# Disproportionation yield: how silicon deposition from iodides responds to a change

Silicon moves from a hot source to a colder deposit through

$$\mathrm{SiI_4(g) + Si(s) \rightleftharpoons 2\,SiI_2(g)}.$$

**Question.** A gas is saturated over silicon at $T_1$ = 1400 K and equilibrated again at $T_2$ = 1200 K, both at a total pressure $P$ = 1 bar. How does the yield respond, in sign and size, if one of these is changed and the rest is kept?

1. The pressure is lowered to 0.5 bar.
2. The pressure is lowered to 0.02 bar.
3. The source is made 50 K hotter.
4. The deposit is made 50 K colder.
5. Argon is added, 0.5 mol per mole of original SiI₄, at the same total pressure.

## Premises and result

The gas is ideal and contains SiI₄ and SiI₂, plus argon in change 5. Solid silicon is pure and present at both ends, equilibrium is reached at both, and no iodine is lost. Pressures enter as $p = P/p^\circ$ with $p^\circ$ = 1 bar.

Let a fraction $\alpha$ of one mole of original SiI₄ be converted. The gas then holds $1-\alpha$ mol SiI₄ and $2\alpha$ mol SiI₂, in total $1+\alpha$ mol. Mass action gives

$$K=\frac{[2\alpha p/(1+\alpha)]^2}{(1-\alpha)p/(1+\alpha)}=\frac{4\alpha^2p}{1-\alpha^2},\qquad \alpha=\sqrt{\frac{K}{K+4p}}.$$

The gas carries $(1-\alpha)+2\alpha=1+\alpha$ mol of silicon. Between the two ends it therefore deposits

$$Y=\alpha_1-\alpha_2$$

moles of silicon per mole of original SiI₄, where 1 marks the source and 2 the deposit.

For the equilibrium constant we use a model with temperature-independent reaction enthalpy and entropy:

$$K=\exp\!\left(\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{RT}\right).$$

The assumed parameters are $\Delta H^\circ$ = 270 kJ/mol and $\Delta S^\circ$ = 200 J/(mol K), per mole of SiI₄ converted. All numbers below are results of this model.

| | Source | Deposit |
|---|---|---|
| $T$ / K | 1400 | 1200 |
| $K$ | 2.36 | 0.0494 |
| $\alpha$ | 0.609 | 0.111 |

The starting yield is $Y$ = 0.499.

## The tool for predictions

Since $\alpha$ depends on $K/p$ alone, one function describes its response to both:

$$\frac{d\alpha}{d\ln K}=-\frac{d\alpha}{d\ln p}=g(\alpha),\qquad g(\alpha)=\tfrac12\,\alpha(1-\alpha^2).$$

This function vanishes at $\alpha=0$ and $\alpha=1$ and is largest at $\alpha=1/\sqrt3$. An end with almost no conversion, or almost complete conversion, responds weakly.

For each change, the slope or a bound gives the prediction. The full formula for $\alpha$ then gives the calculated value.

## Changes 1 and 2: lower pressure

**Reasoning.** Lower pressure favours the side with more gas molecules, so $\alpha$ rises at both ends. The yield is a difference, and its sign of response needs

$$\frac{dY}{d\ln p}=g(\alpha_2)-g(\alpha_1).$$

The slope is zero when $g(\alpha_1)=g(\alpha_2)$. Dividing this equation by $\alpha_1-\alpha_2$ leaves

$$\alpha_1^2+\alpha_1\alpha_2+\alpha_2^2=1.$$

To find the pressure, write $g=2p\,K^{1/2}/(K+4p)^{3/2}$ and $\kappa_i=K_i^{1/3}$. Equal values of $g$ mean $\kappa_1(K_2+4p)=\kappa_2(K_1+4p)$, hence

$$p_\text{opt}=\tfrac14\,\kappa_1\kappa_2(\kappa_1+\kappa_2).$$

The yield is positive and tends to zero for both $p\to0$ and $p\to\infty$, so this single stationary point is a maximum. Here it lies at 0.208 bar.

*Change 1* stays above the optimum, so the yield rises. The starting slope predicts a gain of $[g(\alpha_1)-g(\alpha_2)]\ln(P/P')$ = 0.095, where $P'$ is the new pressure.

*Change 2* passes the optimum. The source cannot convert more than all of its SiI₄, so $Y<1-\alpha_2$. At the new pressure $\alpha_2$ = 0.618, which caps the yield at 0.382. This is below the starting yield, so the yield falls.

**Calculation.** Change 1 gives $Y$ = 0.580, a gain of 0.082. Change 2 gives $Y$ = 0.365, a loss of 0.133. The same direction of change in pressure has produced opposite signs.

The plot below shows both conversions and their difference $Y$ against total pressure, with the source held at 1400 K and the deposit at 1200 K. The marked points on the yield curve are, from left to right, change 2, change 1 and the starting state. Change 1 moves up towards the maximum, while change 2 passes it and ends below the starting yield, where $\alpha_2$ has risen towards $\alpha_1$.

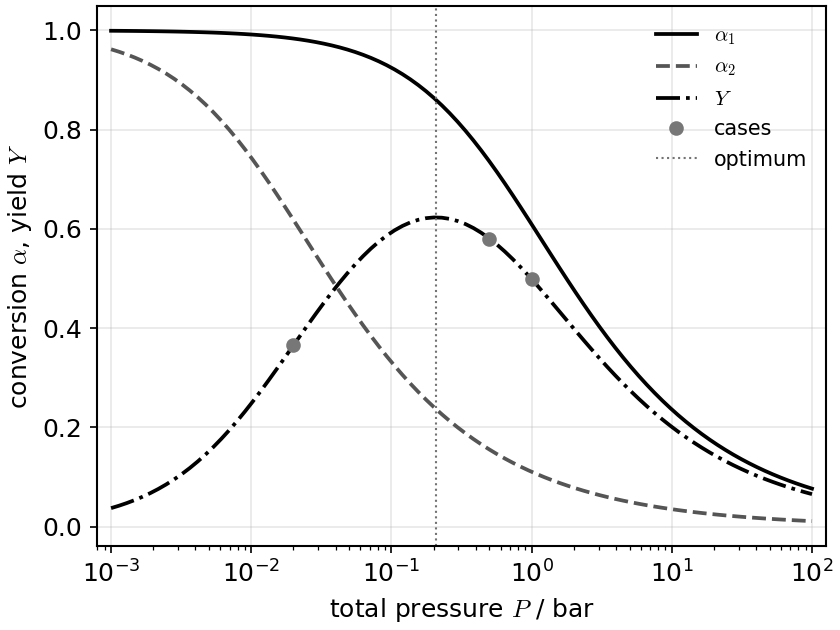

## Changes 3 and 4: a wider temperature span

**Reasoning.** The reaction is endothermic in the model. A hotter source raises $\alpha_1$, and a colder deposit lowers $\alpha_2$. Both increase the yield. With $d\ln K/dT=\Delta H^\circ/(RT^2)$,

$$\frac{\partial Y}{\partial T_1}=g(\alpha_1)\frac{\Delta H^\circ}{RT_1^2},\qquad \frac{\partial Y}{\partial T_2}=-g(\alpha_2)\frac{\Delta H^\circ}{RT_2^2}.$$

For a step of 50 K these slopes predict gains of 0.159 at the source and 0.062 at the deposit. There are also firm limits: heating the source can gain at most $1-\alpha_1$ = 0.391, and cooling the deposit at most $\alpha_2$ = 0.111. The source is the stronger control here.

**Calculation.** The hotter source gives $Y$ = 0.643, a gain of 0.144. The colder deposit gives $Y$ = 0.548, a gain of 0.049. The order is as predicted.

The source gain is below its slope estimate for a clear reason. Since $\alpha_1$ already exceeds $1/\sqrt3$, both $g(\alpha_1)$ and $1/T_1^2$ fall during heating.

## Change 5: argon at constant total pressure

**Reasoning.** With $n$ moles of argon per mole of original SiI₄, the iodides share the pressure $p(1+\alpha)/(1+\alpha+n)$. To first order in $n$, the logarithm of this pressure falls by $n/(1+\alpha)$. Each end therefore gains

$$\frac{g(\alpha)\,n}{1+\alpha}=\tfrac12\,\alpha(1-\alpha)\,n,$$

and the yield changes by

$$\Delta Y\approx\tfrac n2(\alpha_1-\alpha_2)(1-\alpha_1-\alpha_2).$$

Here $\alpha_1+\alpha_2$ = 0.720 is below 1, so the predicted change is a gain, of size 0.035.

**Calculation.** Mass action with argon reads $4p\alpha^2=K(1-\alpha)(1+\alpha+n)$. Its positive root is

$$\alpha=\frac{-nK+\sqrt{(nK)^2+4(1+n)(K+4p)K}}{2(K+4p)}.$$

Applied at both ends, it gives $Y$ = 0.527, a gain of 0.028.

**Dilution is not equivalent to pumping down.** At $p_\text{opt}$ the condition found above gives $(\alpha_1+\alpha_2)^2=1+\alpha_1\alpha_2>1$. A little argon then lowers the yield. By continuity this also holds just above $p_\text{opt}$, where a slight reduction of total pressure still raises the yield. The difference arises because the hot gas contains more moles, $1+\alpha_1$ against $1+\alpha_2$, so the same argon dilutes it less.

## Answer

| Change | Predicted change in $Y$ | Calculated change in $Y$ |
|---|---|---|
| 1. Pressure to 0.5 bar | 0.095 | 0.082 |
| 2. Pressure to 0.02 bar | loss of more than 0.117 | -0.133 |
| 3. Source 50 K hotter | 0.159 | 0.144 |
| 4. Deposit 50 K colder | 0.062 | 0.049 |
| 5. Argon, $n$ = 0.5 | 0.035 | 0.028 |

All entries are in moles of silicon per mole of original SiI₄.